# Choosing the pair exponent for each spin combination

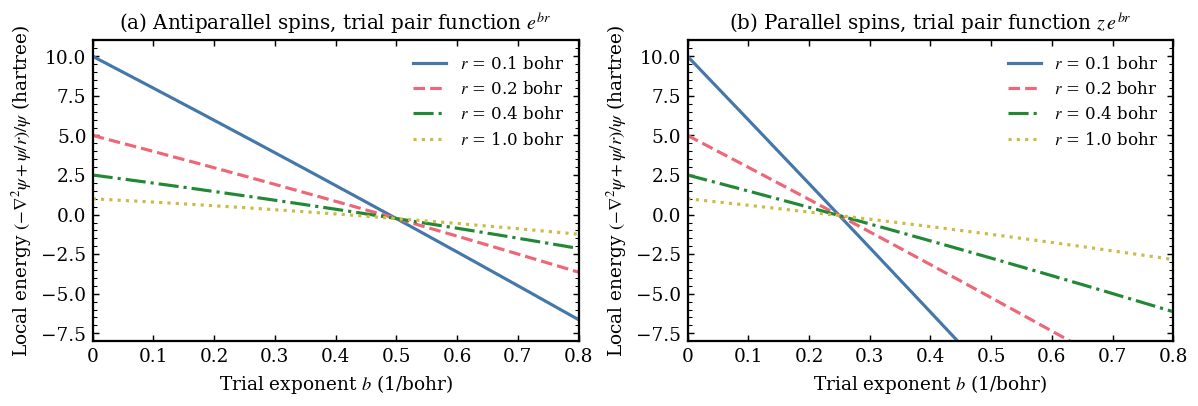

**Task.** You are preparing a quantum Monte Carlo run and need a short-range factor $e^{br}$ for electron pairs at separation $r$. The local energy must stay finite as two electrons meet. The lines are analytic results for an isolated pair's relative motion. One panel uses $\psi=e^{br}$, the other $\psi=z\,e^{br}$, where $z$ is one component of the separation.

Cover the panel titles. Identify the function with the factor $z$ from the lines alone, then choose $b$ for each panel.

**Reasoning.** At $b=0$ the panels agree: each line starts at the bare repulsion $1/r$. The identification must come from the slopes.

Follow the blue line from $b=0$ to $0.2$. It falls by about 4 hartree on the left and about 8 on the right. For $e^{br}$, the kinetic term contributes $-2b/r-b^2$. A factor $z$ also varies in space, and its gradient combines with that of the exponential to add another $-2b/r$. The right panel therefore contains $z$, the form for parallel spins, which must change sign when the electrons are exchanged.

For the setting, look for the $b$ at which all four lines meet. There the kinetic term cancels $1/r$, leaving $-b^2$ at every distance. The criterion is agreement between distances, not zero energy: the yellow line reaches zero before the meeting point. Read off one $b$ per panel; the right value is half the left.

**Could one setting serve both?** Carry the left panel's choice over to the right panel. Salmon lies near $-5.2$ hartree and green near $-2.7$. Halving $r$ from 0.4 to 0.2 bohr thus lowers the energy by 2.5, exactly what a leftover $-1/r$ gives. Blue, below the frame, must be near $-10.2$. The repulsion has been overcorrected, so use separate exponents.

Other electrons add only finite terms at a pair contact, so both choices carry over. They fix the factor's initial slope; at larger $r$ it should level off rather than keep growing.